**Tunnelling width of a quasibound level of a diatomic dication**

**Setting and conventions**

- Model: a diatomic dication with nuclear motion on one uncoupled electronic curve V(R). At large R the curve becomes the Coulomb repulsion of two singly charged fragments.
- Effective curve: V_J(R) = V(R) + ħ²J(J+1)/(2μR²), with μ the reduced mass.
- A level E lies above the dissociation limit and below the barrier top V_b. Turning points: R₁ < R₂ bound the well, R₂ < R₃ bound the barrier.
- Wavenumbers: k = √(2μ(E − V_J))/ħ where motion is allowed, κ = √(2μ(V_J − E))/ħ under the barrier.
- Well phase α(E) = ∫k dR from R₁ to R₂. Barrier integral β(E) = ∫κ dR from R₂ to R₃.
- Γ is the full width at half maximum. The population decays as exp(−Γt/ħ), so the lifetime is ħ/Γ.

**Result**

Well below the top:

Γ = (ħω/2π) exp(−2β), ħω = dE/dv. (1)

Uniform form, for levels up to the top:

Γ = (ħω/2π) ln(1 + exp(−2β)). (2)

In (2), ħω = dE/dv is taken from the quantisation condition that includes the barrier's reflection phase. Derivation A gives (2) and, from it, (1). Derivation B gives (1) without any reflection amplitude.

**Derivation A: complex energy of an outgoing wave**

*A1. Map the barrier onto a parabola.* Put ψ = (ξ′)^(−1/2) w(ξ), with ξ(R) fixed by

(ξ′)²(ξ² + 2ε) = 2μ(E − V_J)/ħ².

Drop the term containing derivatives of ξ′. Then

w″ + (ξ² + 2ε)w = 0.

The map is regular if R₂ and R₃ go to ξ = −a and ξ = +a, with a² = −2ε. Equating the barrier integrals gives

β = ∫√(a² − ξ²) dξ = πa²/2 = −πε.

For a parabolic barrier of curvature −μω_b² this reads β = π(V_b − E)/(ħω_b). Above the top the same expression continues β to negative values.

*A2. Reflection amplitude.* Let a wave of unit amplitude arrive from the well. For large |ξ|:

- right: w = B ξ^(iε−1/2) exp(iξ²/2), outgoing;
- left: w = (−ξ)^(−iε−1/2) exp(−iξ²/2) + A (−ξ)^(iε−1/2) exp(iξ²/2), incident plus reflected.

Continue the right-hand form along a large semicircle through the upper half-plane, ξ = |ξ|exp(iφ), φ from 0 to π.

- For 0 < φ < π/2 the term in exp(iξ²/2) is the decaying one. The growing term has coefficient zero, so the decaying one keeps its coefficient.
- For π/2 < φ < π the term in exp(iξ²/2) grows, and a growing term keeps its coefficient.

Hence A = B exp[iπ(iε − 1/2)] = −iB exp(−πε). Flux conservation at real E requires |A|² + |B|² = 1, so

|A|² = 1/(1 + exp(2πε)) = 1/(1 + exp(−2β)).

*A3. Close the loop.* The inner wall reflects with modulus 1. One round trip therefore multiplies the wave in the well by |A| exp(iΘ), where Θ(E) is the propagation phase plus both reflection phases. A state with a purely outgoing wave outside must reproduce itself:

|A| exp(iΘ) = 1.

With g(E) = ½ ln(1 + exp(−2β)), so that |A| = exp(−g), this becomes

Θ(E) + i g(E) = 2πv, v = 0, 1, 2, …

Θ and g are now continued analytically to complex E.

*A4. Solve for the pole.* Let the real energy E_v satisfy Θ(E_v) = 2πv. Then dE/dv = 2π/Θ′ = ħω. Write E = E_v + δ and keep terms linear in δ, with Θ′ and g′ the energy derivatives at E_v:

δ = −i g/(Θ′ + i g′).

The time factor exp(−iEt/ħ) gives Γ = −2 Im δ, hence

Γ = 2Θ′g/(Θ′² + g′²). (3)

For g′² ≪ Θ′² this is Γ = (2/Θ′)g = (ħω/2π) ln(1 + exp(−2β)), which is (2).

*A5. Deep limit.* For exp(−2β) ≪ 1, ln(1 + exp(−2β)) → exp(−2β), which gives (1). Each isolated turning point then contributes a phase −π/2, so Θ = 2α − π and α = (v + ½)π. In this limit ħω = π/(dα/dE) is ħ times the classical angular frequency.

*A6. Barrier top.* Here β = 0 and (2) gives (ħω/2π) ln 2. Two points fix its meaning.

- Frequency. The classical time from ξ = −X to the turning point −a and back is (2/ω_b) arcosh(X/a). It diverges as a → 0, so the classical frequency tends to zero. The phase of A is smooth through ε = 0, because the solutions w are analytic in ε and |A| does not vanish there. Θ′ thus stays finite, and ω = 2π/(ħΘ′) is the frequency to use.
- Slope of g. For a parabolic top, g′ = π/(2ħω_b), so g′/Θ′ = ω/(4ω_b). Equation (3) becomes

Γ = (ħω/2π) ln 2 / [1 + (ω/4ω_b)²].

The value (ħω/2π) ln 2 therefore requires (ω/4ω_b)² ≪ 1.

**Derivation B: a bound state coupled to a continuum**

*B1. Split the problem.* Choose R_m inside the barrier, away from R₂ and R₃.

- The bound function φ belongs to a potential equal to V_J for R < R_m and held at V_J(R_m) beyond. Its energy is E.
- The continuum function χ belongs to a potential equal to V_J for R > R_m and held at V_J(R_m) for all smaller R, with the R axis extended to −∞. It is real, and it is taken at the same energy E.

*B2. Coupling.* Let H be the full Hamiltonian. For R < R_m, (H − E)φ = 0. For R > R_m, (H − E)χ = 0. Therefore

M = ⟨χ|H − E|φ⟩ = ∫ [χ(H − E)φ − φ(H − E)χ] dR from R_m to ∞.

The potential terms cancel. Integrating the kinetic terms, with φ → 0 at infinity, leaves

M = (ħ²/2μ)(χφ′ − φχ′) at R_m.

Each function meets a constant potential on its decaying side, so φ′ = −κφ and χ′ = +κχ at R_m. Thus

M = −(ħ²κ/μ) φχ at R_m.

*B3. Bound function.* In the well, φ = N k^(−1/2) cos(∫k dR − π/4), with the integral from R to R₂. Replacing cos² by its mean ½ gives the norm

N² ∫dR/(2k) = 1.

The quantisation α = (v + ½)π gives dα/dE = (μ/ħ²)∫dR/k = π/(ħω). Hence ∫dR/k = πħ/(μω) and

N² = 2μω/(πħ).

The connection formula at R₂ gives φ(R_m) = (N/2) κ^(−1/2) exp(−β₁), with β₁ = ∫κ dR from R₂ to R_m.

*B4. Continuum function.* Outside, χ = C k^(−1/2) cos(∫k dR − π/4), with the integral from R₃ to R. Enclose the fragments in a large box.

- One box state has squared amplitude 2/∫dR/k.
- The phase grows by π per state, so the density of states is (μ/πħ²)∫dR/k.

Their product is the squared amplitude per unit energy:

C² = 2μ/(πħ²).

The integral over the box cancels, so the Coulomb tail leaves C unchanged. The connection formula at R₃ gives χ(R_m) = (C/2) κ^(−1/2) exp(−β₂), with β₂ = ∫κ dR from R_m to R₃.

*B5. Square the coupling.* Since β₁ + β₂ = β,

M² = (ħ⁴/μ²)(NC/4)² exp(−2β) = (ħω/4π²) exp(−2β).

The position R_m has dropped out.

*B6. Decay law.* Let c(t) be the amplitude of φ, with c(0) = 1 and an empty continuum. Treat φ and the χ as orthogonal, and eliminate the continuum amplitudes:

dc/dt = −(1/ħ²) ∫dt′ c(t′) ∫dE′ M² exp[−i(E′ − E)(t − t′)/ħ], t′ from 0 to t.

With M² constant in E′, the inner integral is 2πħM² δ(t − t′). The delta function sits at the end of the time range and counts half:

dc/dt = −(πM²/ħ) c, |c|² = exp(−2πM²t/ħ).

Hence Γ = 2πM² = (ħω/2π) exp(−2β), which is (1).

**Numbers for a model dication**

Take two nuclei of mass 14.003 amu each. The curve is a model with these assumed parameters:

- parabolic barrier with μω_b² = 4 eV/Å²;
- level 100 meV below the top;
- local spacing ħω = 100 meV.

Results:

- ħω_b = 48.9 meV and 2β = 12.9.
- Equation (1): Γ = 4.15 × 10⁻⁸ eV, lifetime ħ/Γ = 15.9 ns.
- For a level at the top with an assumed ħω = 60 meV, (2) gives Γ = 6.62 meV. The slope term is (ω/4ω_b)² = 0.0942, and (3) gives 6.05 meV.

Equation (1) gives a larger width than (2) and (3) near the barrier top, and the three merge as the level sinks. The plot shows Γ against the depth V_b − E for the same nuclei and parabolic barrier, with ħω held at 60 meV. At the top itself (1) would give 9.55 meV, compared with 6.62 meV from (2) and 6.05 meV from (3).

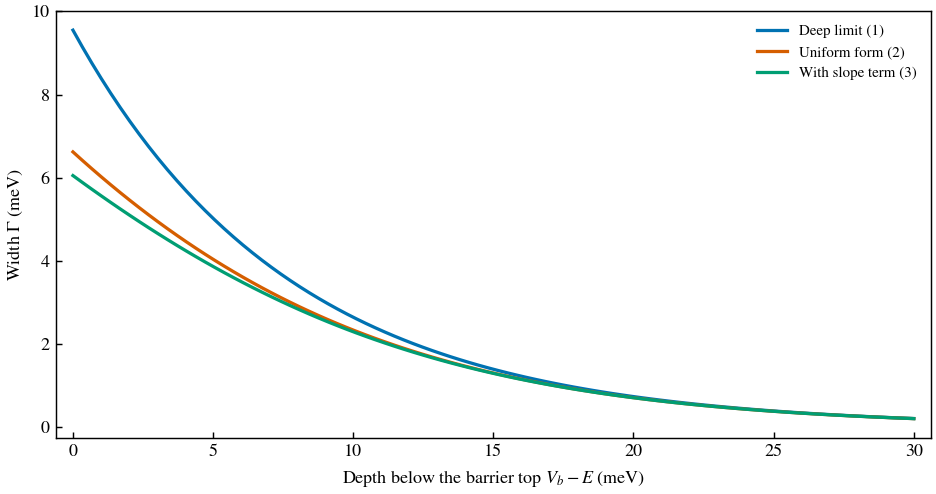

**What each route assumes**

Both routes: one uncoupled electronic curve, semiclassical waves in the well and outside, and an inner wall that reflects completely.

Route A:
- the derivative term of the map to a parabola is dropped;
- Θ and g continue analytically to complex E and are linear over the distance to the pole;
- g′² ≪ Θ′² for (2); without this condition (3) stands.
- Large β is needed for (1), not for (2).

Route B:
- R₂ and R₃ are far enough apart for separate connection formulas, so exp(−2β) ≪ 1;
- the overlap of φ with χ, the level shift and the coupling among continuum states are neglected;
- M² is constant over the energies that matter in the decay, and nothing returns from the continuum.
- These premises exclude the barrier top, so route B supports (1) and leaves (2) to route A.